# Coalescence thickness of an island-grown seed: limits and scaling

A seed layer that grows as separate islands has no lateral path through its own metal until the islands touch. The mean thickness at first touch is the **coalescence thickness** $t_c$. This page derives $t_c$, follows it to small and large values of each parameter, and locates the crossovers.

The worked setting is a cobalt seed on a TaN barrier, with a given island density $N$ of 3 × 10¹² cm⁻² and a given contact angle $\theta$ of 60°. All numbers below are those of the model with these inputs.

## Premises and conventions

1. The substrate is flat, and the islands are equal spherical caps of a continuous solid.
2. One island sits on each site of a square lattice with $N$ sites per unit area. The pitch is $L=N^{-1/2}$. The centres stay fixed and no new islands form.
3. The contact angle $\theta$ is measured through the metal and does not depend on island size.
4. The mean thickness $t$ is the volume of metal per unit substrate area.

Angles in formulas are in radians. Later sections change these premises one at a time. Unless stated otherwise, a crossover is placed where the departure from a limiting law reaches one tenth.

## Dimensional analysis

The premises contain one dimensional quantity, $N$, and one pure number, $\theta$. The length that can be built from $N$ is $N^{-1/2}$, so

$$t_c=\frac{f(\theta)}{\sqrt N}=f(\theta)\,L, \tag{1}$$

with a dimensionless function $f$. Deposition rate and temperature can therefore act on $t_c$ through $N$ and $\theta$, but have no separate place in the formula.

Equation (1) is a pure power law in $N$, so a crossover in density requires a second length. Three such lengths appear below: a line-tension length $\ell$, the atomic size $\Omega^{1/3}$ and the via radius $r_v$. They give the groups $\ell/L$ and $\Omega^{1/3}/L$, which grow at high density, and $L/r_v$, which grows at low density. The stage of growth is measured by a further group, $t/L$.

## The shape function

A cap cut from a sphere of radius $R$ has base radius $a=R\sin\theta$ and height $h=R(1-\cos\theta)$. Adding up circular slices, with $z$ measured from the centre of the sphere, gives its volume:

$$V=\int_{R\cos\theta}^{R}\pi(R^2-z^2)\,dz=\frac{\pi R^3}{3}\left(2-3\cos\theta+\cos^3\theta\right).$$

Before the islands touch, $t=NV$.

**For $\theta\le 90^\circ$** the widest part of the cap is its base. Neighbours touch when $a=L/2$, that is, when $R=L/(2\sin\theta)$, and

$$t_c=\frac{\pi\left(2-3\cos\theta+\cos^3\theta\right)}{24\sqrt N\,\sin^3\theta}. \tag{2}$$

The ratio of height to base radius is $u=h/a=\tan(\theta/2)$. In terms of it the volume is $V=\pi a^3u(3+u^2)/6$, and

$$f=\frac{\pi}{48}\,u\,(3+u^2),\qquad \frac{df}{d\theta}=\frac{\pi}{8(1+\cos\theta)^2}. \tag{3}$$

Hemispheres have $u=1$, so $t_c=\pi/(12\sqrt N)$.

**For $\theta\ge 90^\circ$** the widest part is the equator, which lies above the substrate. Neighbours touch there when $R=L/2$, and

$$f=\frac{\pi}{24}\left(2-3\cos\theta+\cos^3\theta\right),\qquad \frac{df}{d\theta}=\frac{\pi}{8}\sin^3\theta. \tag{4}$$

Both slopes are positive between $0$ and $180^\circ$. At fixed density, a smaller contact angle therefore gives an earlier first touch.

How much can the contact angle alone change the coalescence thickness? The plot shows $t_c$ against $\theta$ at a fixed density of 3 × 10¹² cm⁻², together with two limits derived below: the linear law for flat islands and the ceiling of 3.02 nm for touching spheres. The thickness stays within one tenth of the linear law up to 42.2°, rises most steeply at $90^\circ$, and is within one tenth of the ceiling above 127°.

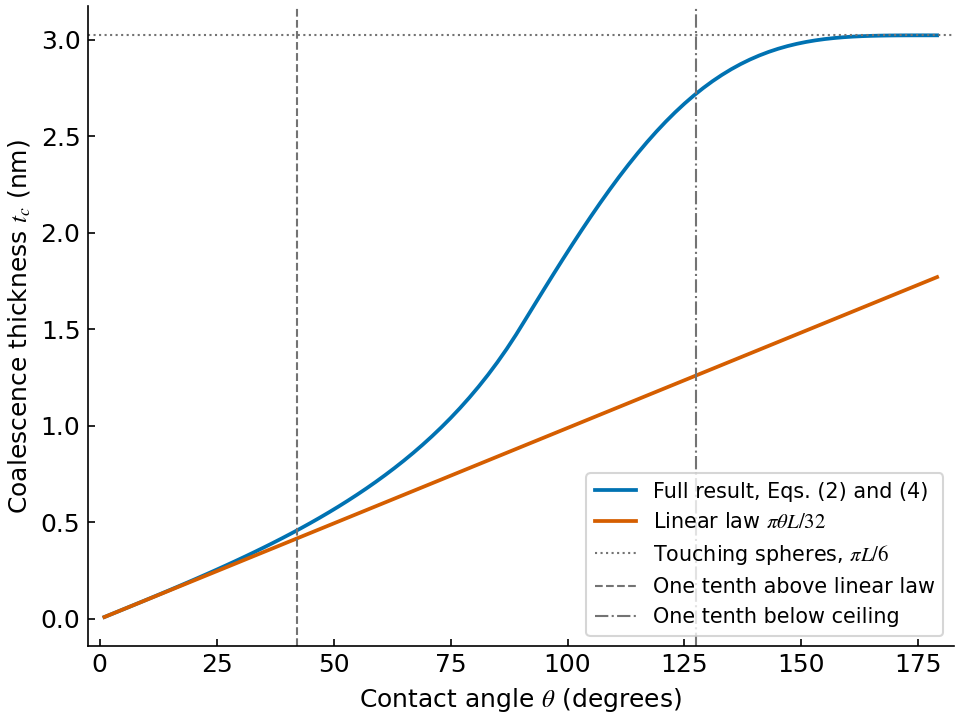

In the setting the pitch is 5.77 nm and $f$ is 0.126, so **the coalescence thickness is 0.727 nm**. At that moment each island is 1.67 nm tall, which is 2.29 times the mean thickness.

## Limits in the contact angle

### Flat islands

Insert $u=\theta/2+\theta^3/24+\theta^5/240+\dots$ into Eq. (3):

$$f=\frac{\pi\theta}{32}\left(1+\frac{\theta^2}{6}+\frac{7\theta^4}{240}+\dots\right). \tag{5}$$

The leading term has a geometric reading. A shallow cap is a paraboloid of height $a\theta/2=L\theta/4$. Its mean height over its base is half of that, and the bases cover the fraction $\pi/4$ of the substrate. The product of these factors is $\pi\theta L/32$.

Solving Eq. (3) numerically shows that $f$ exceeds the linear law by one tenth at 42.2°. The setting lies above this crossover: the linear law gives 0.594 nm, and the full result is 22.5% larger. Including the $\theta^2/6$ term gives 0.702 nm.

### Near the hemisphere

Put $\delta=\theta-\pi/2$. Expanding the slopes in Eqs. (3) and (4) and integrating from $f=\pi/12$ gives

$$f=\frac{\pi}{12}+\frac{\pi\delta}{8}+\frac{\pi\delta^2}{8}+\dots\quad(\delta<0),$$

$$f=\frac{\pi}{12}+\frac{\pi\delta}{8}-\frac{\pi\delta^3}{16}+\dots\quad(\delta>0).$$

The value and the slope are continuous at $90^\circ$, while the second derivative drops from $\pi/4$ to zero. This is a sharp crossover, at which the point of first contact leaves the substrate. The slope rises up to this angle and falls beyond it, so $\pi/8$ is its maximum.

### Nearly complete spheres

Put $\beta=\pi-\theta$. The slope in Eq. (4) becomes $\pi\beta^3/8$ to leading order, and integration gives

$$f=\frac{\pi}{6}\left(1-\frac{3\beta^4}{16}+\dots\right). \tag{6}$$

The coalescence thickness saturates at $\pi L/6$, the value for touching spheres, which is 3.02 nm at the density of the setting. By Eq. (4), $f$ is within one tenth of this ceiling above 127°.

The table compares the full function with the expansions, each carried to its first correction. The thicknesses refer to the density of the setting.

| $\theta$ | $f$ | $t_c$ (nm) | Expansion about | $f$ from the expansion |
|---|---|---|---|---|
| 15° | 0.0260 | 0.150 | $0$ | 0.0260 |
| 30° | 0.0539 | 0.311 | $0$ | 0.0538 |
| 60° | 0.126 | 0.727 | $0$ | 0.122 |
| 120° | 0.442 | 2.55 | $90^\circ$, through $\delta^3$ | 0.439 |
| 150° | 0.517 | 2.98 | $180^\circ$ | 0.516 |

### Trading angle against density

For $\theta\le90^\circ$, Eqs. (1) and (3) give

$$\frac{dt_c}{t_c}=-\frac12\,\frac{dN}{N}+\frac{3(1+u^2)^2}{2u(3+u^2)}\,d\theta.$$

In the setting, $t_c$ changes by 2.42% per degree. For finite changes, substitute $u=2\sinh\psi$, which turns $u^3+3u$ into $2\sinh3\psi$ and inverts Eq. (3):

$$\tan\frac\theta2=2\sinh\left[\frac13\,\operatorname{arsinh}\frac{24\,t_c\sqrt N}{\pi}\right].$$

Halving $t_c$ thus takes either four times the density, 1.20 × 10¹³ cm⁻², or a contact angle lowered to 34.5°.

## Limits in the density

### High density: line tension

Replace premise 3 by a balance of energies. Let $\gamma$ be the isotropic surface energy of the metal, and $\tau$ the energy per unit length of the contact line. Covering unit area of substrate with metal changes the interfacial energy by $-\gamma\cos\theta_Y$, which defines the Young angle $\theta_Y$. The curved surface of a cap has area $\pi(a^2+h^2)$, so the energy of one island is

$$E=\pi\gamma\,(a^2+h^2)-\pi\gamma a^2\cos\theta_Y+2\pi a\tau.$$

At fixed volume $V=\pi h(3a^2+h^2)/6$, the height changes as $dh/da=-2ah/(a^2+h^2)=-\sin\theta$. With $1-u\sin\theta=\cos\theta$, the condition $dE/da=0$ becomes

$$\cos\theta=\cos\theta_Y-\frac{\ell}{a},\qquad \ell=\frac{\tau}{\gamma}. \tag{7}$$

At fixed volume one also has $a\,d(\cos\theta)/da=\sin^2\theta\,(2+\cos\theta)$. The stationary cap is therefore a local minimum of $E$ when $\ell/a<\sin^2\theta\,(2+\cos\theta)$.

Take both angles below $90^\circ$ and $|\ell|/L\ll\sin^2\theta_Y$. First touch occurs at $a=L/2$, where $\cos\theta$ is shifted by $-2\ell/L$. A Taylor expansion of Eq. (2) in $\cos\theta$ gives

$$t_c=f(\theta_Y)L+g\,\ell\left[1+\frac{2-3\cos\theta_Y}{\sin^2\theta_Y}\,\frac{\ell}{L}+\dots\right],\qquad g=\frac{\pi}{4\sin\theta_Y\,(1+\cos\theta_Y)^2}. \tag{8}$$

The leading correction $g\ell$ is independent of density. To this order, a plot of $t_c$ against $N^{-1/2}$ is a straight line whose slope fixes $\theta_Y$ and whose intercept fixes $\ell$.

For numbers, read the given angle as $\theta_Y$ and take an assumed model value $\ell$ = 0.1 nm. Then $g$ is 0.403 and the offset is 0.0403 nm, or 5.54% of the leading term. Equations (7) and (2) without expansion give an angle of 62.3° at first touch and a thickness of 0.768 nm. The offset reaches one tenth of the leading term at

$$N_{\rm high}=\left(\frac{f}{10\,g\,\ell}\right)^2,$$

which is 9.77 × 10¹² cm⁻² in this model.

### Small angle together with line tension

The coefficient $g$ diverges as $\pi/(16\theta_Y)$ at small angle, so this corner needs its own expansion. For $\theta_Y\ll1$ and $0<\ell\ll L$, Eq. (7) at first touch reads $\theta^2\simeq\theta_Y^2+4\ell/L$. The leading term of Eq. (5) then gives

$$t_c\simeq\frac{\pi}{32}\sqrt{\theta_Y^2L^2+4\ell L}.$$

The two terms under the root are equal at $\theta_Y=2\sqrt{\ell/L}$, which is 15.1° for the given density and the assumed $\ell$. Well above this angle the root expands to the small-angle form of Eq. (8). Well below it,

$$t_c\simeq\frac{\pi}{16}\sqrt{\ell L}\left(1+\frac{\theta_Y^2L}{8\ell}\right).$$

The density exponent thus changes from $-1/2$ to $-1/4$, and $t_c$ stays finite as $\theta_Y\to0$.

### High density: the size of an atom

Treating the cap as a continuous solid presupposes $h\gg\Omega^{1/3}$, where $\Omega$ is the volume per atom. Return to a fixed contact angle and take an assumed model value $\Omega$ = 0.01 nm³. An island at first touch then holds $fL^3/\Omega$ = 2400 atoms, a number that scales as $N^{-3/2}$. Its height $uL/2$ falls to $\Omega^{1/3}$ at $N=u^2/(4\Omega^{2/3})$, or 1.80 × 10¹⁴ cm⁻². With the assumed parameters, rising density reaches the line-tension crossover before this limit.

### Low density: curvature of the via wall

Set $\ell=0$ and replace the flat substrate by the inside of a cylinder of radius $r_v$, with one lattice direction along its axis. Take $\theta<90^\circ$ and $L\ll r_v\tan(\theta/2)$. Model each island as the part of a sphere that lies inside the via and meets the wall at the angle $\theta$ at the two axial ends of its footprint. Let $a$ be the axial half-length of that footprint.

At a sideways distance $y$ from the island centre, the wall stands $y^2/(2r_v)$ above its tangent plane, to first order. This shortens the footprint around the circumference, so first touch occurs along the axis, again at $a=L/2$. The raised wall removes from the cap the volume

$$\int_{\rm base}\frac{y^2}{2r_v}\,dA=\frac{\pi a^4}{8r_v}.$$

The shift of the rim contributes at second order, because the cap height vanishes there. Multiplying the remaining volume by $N$ gives

$$t_c=fL-\frac{\pi L^2}{128\,r_v}+\dots \tag{9}$$

The concave wall lowers $t_c$. The correction reaches one tenth of the leading term at

$$N_{\rm low}=\left(\frac{10\,\pi}{128\,f\,r_v}\right)^2.$$

For an assumed via radius of 2500 nm, this is 6.08 × 10⁷ cm⁻².

### The window of the square-root law

Between $N_{\rm low}$ and $N_{\rm high}$, both first-order corrections are smaller than one tenth of $fL$, and the setting lies inside this window. For positive $\ell$ the two have opposite signs. They cancel at $L^2=128\,r_v\,g\ell/\pi$, which corresponds to 2.44 × 10¹⁰ cm⁻². The table lists both as percentages of $fL$, for the given angle and the assumed $\ell$ and $r_v$.

| $N$ (cm⁻²) | $L$ (nm) | $fL$ (nm) | Line tension, Eq. (8) (%) | Wall curvature, Eq. (9) (%) |
|---|---|---|---|---|
| 10⁸ | 1000 | 126 | 0.0320 | −7.79 |
| 10¹⁰ | 100 | 12.6 | 0.320 | −0.779 |
| 3 × 10¹² | 5.77 | 0.727 | 5.54 | −0.0450 |
| 3 × 10¹³ | 1.83 | 0.230 | 17.5 | −0.0142 |

## Limits in the deposited thickness

This section uses the original premises, with $\theta\le90^\circ$.

### Before first touch

At fixed angle $V\propto a^3$, so $a=(L/2)(t/t_c)^{1/3}$. The covered fraction of the substrate is

$$\phi=\pi Na^2=\frac{\pi}{4}\left(\frac{t}{t_c}\right)^{2/3}.$$

At first touch, 21.5% of the barrier is still bare, whatever the density and the angle in this range.

To continue beyond $t_c$, add the premise that the caps keep growing about their centres at the same angle, and that the film is their union. The height of a cap falls with distance from its centre, so the surface in each square cell is that of the cell's own cap. With $R=a/\sin\theta$,

$$t=\frac{1}{L^2}\iint_{\rm cell}\max\left(0,\ \sqrt{R^2-x^2-y^2}-R\cos\theta\right)dx\,dy. \tag{10}$$

### Just after first touch

Take $\theta<90^\circ$ and $a=(L/2)(1+\eta)$, with $\eta\ll\min(1,\cot^2\theta)$. The cell boundary cuts four slivers from the cap. At a distance $\xi$ beyond the boundary and $y$ along it, a sliver has the height $\tan\theta\,(\eta L/2-\xi-y^2/L)$. Integrating over the region where this is positive gives the volume $(\sqrt2/15)L^3\eta^{5/2}\tan\theta$ for each sliver, so

$$t=t_c(1+\eta)^3-\frac{4\sqrt2}{15}\,L\,\eta^{5/2}\tan\theta+\dots$$

Neighbouring footprints share a chord, the neck, of width $W=L\sqrt{(1+\eta)^2-1}$. In terms of the excess thickness $\varepsilon=t/t_c-1$,

$$W=L\sqrt{\frac{2\varepsilon}{3}}\left[1-\frac{\varepsilon}{12}+O(\varepsilon^{3/2})\right].$$

The neck opens as the square root of the excess thickness. In the setting, the leading term gives a width of 1.5 nm at an excess of one tenth.

### Closing the holes

The last bare points are the corners of the cells, which are covered when $a=L/\sqrt2$. Equation (10) at this radius defines the closure thickness $t_h=f_h(\theta)L$.

For $R\gg L$, expand the root in Eq. (10) in powers of $r^2=x^2+y^2$. The cell averages are $\langle r^2\rangle=L^2/6$ and $\langle r^4\rangle=7L^4/180$. At small angle the local height is $(a^2-r^2)/(2R)+(a^4-r^4)/(8R^3)+\dots$, and averaging gives

$$f_h=\frac{\sin\theta}{3\sqrt2}\left(1+\frac{19}{60}\sin^2\theta+\dots\right).$$

Division by Eq. (5) yields

$$\frac{t_h}{t_c}=\frac{16\sqrt2}{3\pi}\left(1-\frac{\theta^2}{60}+\dots\right).$$

At $90^\circ$, the metal in a cell is a hemisphere of radius $L/\sqrt2$ less four half-caps of height $(\sqrt2-1)L/2$. Its volume is $\pi(5-2\sqrt2)L^3/12$, so $t_h/t_c=5-2\sqrt2$.

The ratio is therefore 2.40 for flat islands and 2.17 for hemispheres, independent of density. For the setting, numerical integration of Eq. (10) gives a ratio of 2.34 and **a closure thickness of 1.70 nm**.

### Thick films

For a closed film with $a=R\sin\theta\gg L$, the same expansion gives $t=R(1-\cos\theta)-L^2/(12R)+\dots$. The relief from the top of a cap to the corner of its cell is

$$\Delta=R-\sqrt{R^2-L^2/2}=\frac{L^2}{4R}\left(1+\frac{L^2}{8R^2}+\dots\right).$$

Eliminating $R$ gives

$$\Delta=\frac{1-\cos\theta}{4Nt}\left[1+\frac{(1-\cos\theta)(1-3\cos\theta)}{24\,Nt^2}+\dots\right].$$

The relief decays as $1/t$, with a correction controlled by $Nt^2=(t/L)^2$. At a mean thickness of 10 nm it is 0.415 nm in the setting.

## Dependence on the arrangement

Now change premise 2, keeping $N$ fixed and $\theta\le90^\circ$. If the nearest neighbours on a lattice are a distance $d$ apart, they touch at $a=d/2$, where $t=Nfd^3=t_c\,(d/L)^3$. Here $t_c$ still denotes the value for the square lattice.

**Triangular lattice.** The density is $N=2/(\sqrt3\,d^2)$, so first touch is delayed by the factor $(2/\sqrt3)^{3/2}$ = 1.24. In the setting it occurs at 0.902 nm.

**Rectangular lattice.** With spacings $L/\sqrt k$ and $L\sqrt k$, where $k\ge1$, first touch occurs at $k^{-3/2}t_c$. A small distortion lowers the thickness by the fraction $3(k-1)/2$. For $k>1$ this first contact joins the islands into separate rows.

**Random centres.** Let equal caps have independent, uniformly distributed centres. An island is isolated if no other centre lies within $2a$, which by the Poisson law has the probability $\exp(-4\pi Na^2)$. Define $t_e=NV$, which counts shared volume once for each cap. The fraction of islands that touch a neighbour is

$$P=1-\exp\left[-\pi\left(\frac{t_e}{t_c}\right)^{2/3}\right].$$

For $t_e\ll t_c$ this starts as $\pi(t_e/t_c)^{2/3}$, so contacts occur at any positive thickness. Half of the islands have a contact at $t_e=(\ln2/\pi)^{3/2}t_c$, or 0.0754 nm in the setting, and 95.7% have one at $t_e=t_c$. The sharp threshold becomes a gradual one, and its scale remains $f/\sqrt N$.

## Consequence for a via sidewall

Return to the square lattice and the flat-wall law. Let the sidewall receive a fraction $S$ of the thickness $t_{\rm top}$ deposited on the top of the wafer. First touch and closure on the wall then require, respectively,

$$N\ge\left(\frac{f}{S\,t_{\rm top}}\right)^2,\qquad N\ge\left(\frac{f_h}{S\,t_{\rm top}}\right)^2,$$

where $N$ and $\theta$ are the values on the wall. Halving the step coverage $S$ quadruples both required densities.

Take an assumed step coverage of 0.2 and an assumed top thickness of 10 nm. At the given angle, first touch then needs 3.97 × 10¹¹ cm⁻² and closure needs 2.17 × 10¹² cm⁻². The density of the setting meets both conditions. At that density the islands on the model sidewall touch when the top thickness reaches 3.64 nm, and the last holes close when it reaches 8.50 nm.